# Reading a CuO₂ Hamiltonian from its path weights

**Student:** I am supposed to recover a Hamiltonian from the weights of a finite-temperature auxiliary-field calculation. What is unknown?

**Lecturer:** Three parameters of a model CuO₂ plane. Holes occupy one copper and two oxygen orbitals per cell. The oxygen level lies $\Delta$ above the copper level, neighbouring copper and oxygen orbitals are joined by a hopping $\pm t$, and two holes on one copper repel with energy $U$. With unit lattice constant, the Bloch couplings have moduli $2t|\sin(k_x/2)|$ and $2t|\sin(k_y/2)|$. We take $2\times2$ cells, periodic along $x$ and antiperiodic along $y$.

On a copper holding $n=n_\uparrow+n_\downarrow$ holes,

$$Un_\uparrow n_\downarrow=\tfrac U2(n-1)^2+\tfrac U2n-\tfrac U2 .$$

Drop the constant and put the linear term into the one-body matrix $h$. Energies, including the chemical potential $\mu$, are measured from the shifted copper level, so oxygen sits at $D=\Delta-U/2$.

Cut $\beta=1/k_BT$ into $L$ slices of length $\tau$, split each into a one-body and an interaction factor, and use

$$e^{-\tau U(n-1)^2/2}=\int\frac{d\xi}{\sqrt{2\pi}}\,e^{-\xi^2/2}\,e^{i\varphi(n-1)},\qquad \varphi=\xi\sqrt{\tau U}.$$

For each spin, slice $l$ becomes the matrix $B_l=B_TV_l$. Here $B_T=e^{-\tau(h-\mu)}$ is the trial propagator, and $V_l$ is diagonal, with $e^{i\varphi}$ on each copper, each with its own field $\xi$, and 1 on oxygen.

**Student:** But a path's weight is a trace over Fock space. Why should $12\times12$ matrices suffice?

**Lecturer:** The operator $\hat B$ belonging to $B$ transforms every orbital of a Slater determinant by $B$. Its $N$-particle trace is therefore the sum of the principal $N\times N$ minors of $B$. Summing over $N$ gives, per spin,

$$\mathrm{Tr}\,[\hat B_L\cdots\hat B_1]=\det(1+B_L\cdots B_1).$$

For a path of nonzero weight, insert $e^{\eta a_j^\dagger a_i}$ after slice $l$, with $a_j^\dagger$ creating a hole in orbital $j$. Cycle the trace and differentiate its logarithm at $\eta=0$. This gives $\langle a_j^\dagger a_i\rangle=[A_l(1+A_l)^{-1}]_{ij}$, hence

$$\langle a_ia_j^\dagger\rangle=[(1+A_l)^{-1}]_{ij},\qquad A_l=B_l\cdots B_1B_L\cdots B_{l+1}.$$

**Student:** Halfway along a path I don't know the remaining fields, so I cannot evaluate that weight.

**Lecturer:** Fill the missing slices with $B_T$:

$$P_l=\det(1+B_T^{L-l}B_l\cdots B_1),\qquad I_l=e^{-i\sum\varphi}P_l^2 .$$

The importance function $I_l$ contains both spins, and the sum covers all fields drawn so far. The ratios $r_l=I_l/I_{l-1}$ multiply to $I_L/I_0$, the full weight divided by a constant. With fields drawn from the unshifted Gaussian, the phaseless constraint replaces each ratio $r=\rho e^{i\theta}$ by $\rho\max(0,\cos\theta)$.

**Student:** That alters the weights. And $P_0$ diverges on cooling if a level lies below $\mu$. How can either give usable data?

**Lecturer:** Our data are ratios, recorded before the replacement. Let $f=1-(1+B_T^L)^{-1}=F(h)$, with $F(E)=1/(e^{\beta(E-\mu)}+1)$, and $X_l=B_T^{-l}B_l\cdots B_1$. Then

$$\frac{P_l}{P_0}=\det[1+f(X_l-1)].$$

Suppose $\mu$ lies in a gap of $h$, and let $\beta\to\infty$ at fixed $l$ and $\tau$. Then $f\to\Phi\Phi^\dagger$, where the columns of $\Phi$ are the orthonormal occupied eigenvectors. Sylvester's determinant identity gives

$$\frac{P_l}{P_0}\to\det(\Phi^\dagger X_l\Phi)=\frac{\det(\Phi^\dagger B_l\cdots B_1\Phi)}{\det(\Phi^\dagger B_T^l\Phi)},$$

a finite ratio of determinant overlaps.

## The data

**Lecturer:** These first-slice ratios are made for the exercise and rounded. One copper has the field $\xi$ = 2 and the others have zero, with $\tau$ = 0.05 eV⁻¹ and $\mu$ = −1.5 eV. The cold run has two holes per spin. Each entry has an independent standard uncertainty $\sigma$ = 0.001.

| Run | Modulus $\rho$ | Phase $\theta$ (rad) |
|---|---|---|
| cold (index 0), $\beta\to\infty$ | 0.767 | -0.451 |
| warm (index 1), $\beta$ = 2 eV⁻¹ | 0.748 | -0.320 |

**Student:** Each entry mixes the interaction with the bands. I don't see how to separate them.

**Lecturer:** Here $X_1-1=V_1-1$ has a single nonzero element, so $P_1/P_0=1+f_{dd}(e^{i\varphi}-1)$, where $f_{dd}$ is that copper's trial occupation per spin. With $m=2f_{dd}-1$,

$$r=\left[\cos\frac\varphi2+im\sin\frac\varphi2\right]^2 .$$

The real part of the bracket contains no band parameter. Taking $0<\varphi<\pi$ as a premise fixes the branch:

$$\cos\frac\varphi2=\sqrt{\rho_0}\cos\frac{\theta_0}2,\qquad U=\frac{\varphi^2}{\xi^2\tau},\qquad m_j=\frac{\tan(\theta_j/2)}{\tan(\varphi/2)} .$$

We get $\varphi$ = 1.096, $m_0$ = -0.3759 and $m_1$ = -0.2645.

Now the bands. On our cluster $s=\sin^2(k_x/2)+\sin^2(k_y/2)$ takes the values $1/2$ and $3/2$, twice each. Each $3\times3$ Bloch matrix has a pure oxygen level at $D$ and two levels with energies and copper weights

$$E_{s\pm}=\frac{D\pm R_s}2,\qquad w_{s\pm}=\frac12\left(1\mp\frac D{R_s}\right),\qquad R_s=\sqrt{D^2+16t^2s}.$$

Averaging over the four wave vectors gives

$$m=M(c,R)=-1+\sum_{s,\pm}w_{s\pm}F(E_{s\pm}),$$

where $s$ runs over its two values, $R=R_{3/2}$ and $c=D/R$. Conversely,

$$\Delta=cR+\frac U2,\qquad t=R\sqrt{\frac{1-c^2}{24}} .$$

In the cold run the two holes per spin fill the levels $E_{3/2,-}$. Thus $c=2m_0+1$, which is 0.2482.

**Student:** Then the cold run fails to fix the scale. I can stretch $D$ and $t$ together without changing $c$, as long as $\mu$ stays in the gap.

**Lecturer:** The warm run fixes it, through $M(c,R)=m_1$. The root is $R$ = 6.073 eV.

**Student:** One root. There could be another.

**Lecturer:** At fixed $c$ the weights are constant and the energies are proportional to $R$. Using $w_{s\pm}E_{s\pm}=\pm4t^2s/R_s$ and $g=F(1-F)$,

$$M_R\equiv\frac{\partial M}{\partial R}=\frac{4\beta t^2}{R}\sum_s\frac{s}{R_s}\,[g(E_{s-})-g(E_{s+})].$$

The function $g$ falls with $|E-\mu|$. Since $\mu<0<D/2$, the lower level of each pair is nearer to $\mu$. So $M_R>0$ and the root is unique.

**Student:** You fitted three numbers with three parameters. What could have gone wrong?

**Lecturer:** Two things. The inferred levels $E_{3/2,-}$ = −2.28 eV and $E_{1/2,-}$ = −1.10 eV must enclose $\mu$, and they do. The unused warm modulus must equal $\cos^2(\varphi/2)+m_1^2\sin^2(\varphi/2)$ = 0.7476, and it does within $\sigma$.

## The errors

**Student:** Both $m_j$ contain the same $\varphi$. You cannot treat their errors as independent.

**Lecturer:** So we carry every differential back to the data. Logarithmic differentiation of the inversion formulas gives

$$d\varphi=\cot\frac\varphi2\left(\tan\frac{\theta_0}2\,d\theta_0-\frac{d\rho_0}{\rho_0}\right),\qquad \frac{dU}U=\frac{2\,d\varphi}\varphi,$$

$$\frac{dm_j}{m_j}=\frac{d\theta_j}{\sin\theta_j}-\frac{d\varphi}{\sin\varphi}.$$

The band equations give

$$dc=2\,dm_0,\qquad dR=\frac{dm_1-M_c\,dc}{M_R},$$

$$d\Delta=R\,dc+c\,dR+\frac{dU}2,\qquad \frac{dt}t=\frac{dR}R-\frac{c\,dc}{1-c^2},$$

with $M_c=\partial M/\partial c$ = −0.570 and $M_R$ = 0.122 eV⁻¹ in the warm run. To first order, the uncertainty of a parameter $p$ is $\sigma$ times the root sum of squares of its three sensitivities. All entries below are in eV, with phases in radians.

| $p$ | $\partial p/\partial\rho_0$ | $\partial p/\partial\theta_0$ | $\partial p/\partial\theta_1$ | Inferred value |
|---|---|---|---|---|
| $U$ | -23.4 | -4.1 | 0 | 6.004 ± 0.024 |
| $\Delta$ | -26.1 | 7.9 | 1.7 | 4.509 ± 0.027 |
| $t$ | -2.13 | 0.67 | 1.36 | 1.201 ± 0.003 |

The cold modulus makes the largest contribution to all three uncertainties.

**Student:** Wouldn't a colder second run, closer to the ground state, do better?

**Lecturer:** Look at $M_R$, which divides the error of $m_1$. At $\beta$ = 20 eV⁻¹ and the same parameters it is smaller by a factor of 130, so the first-order sensitivity of $R$ to $m_1$ at fixed $c$, namely $1/M_R$, is larger by that factor. With $\mu$ in a gap, every $\beta g(E_{s\pm})$ vanishes as $\beta\to\infty$. In that limit the second ratio becomes the same determinant overlap as the first, and adds no information on the energy scale.

A plateau at $m_0$, where $\mu$ lies well inside the gap, already hides the scale at $\beta$ = 20 eV⁻¹ when we plot $M(c,R)$ against $R$ with $c$ = 0.2482 and $\mu$ = −1.5 eV held fixed. The warm curve, at $\beta$ = 2 eV⁻¹, rises steadily through the same range and crosses $m_1$ once, at $R$ = 6.073 eV.

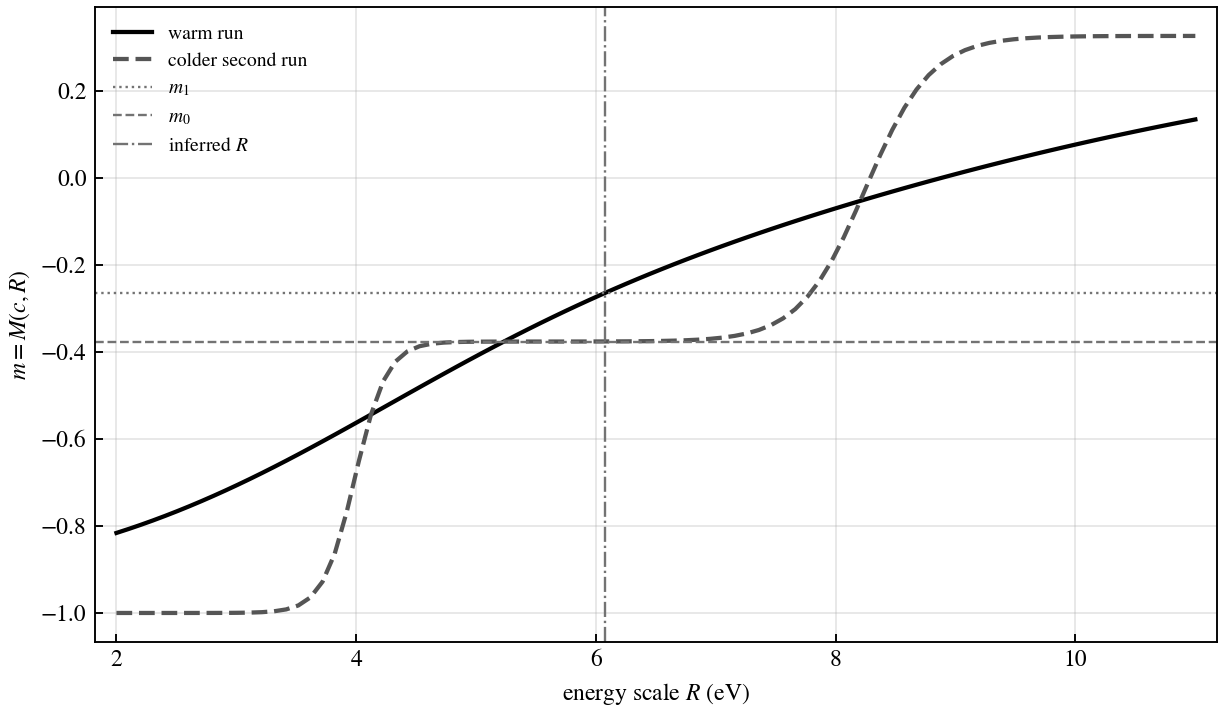

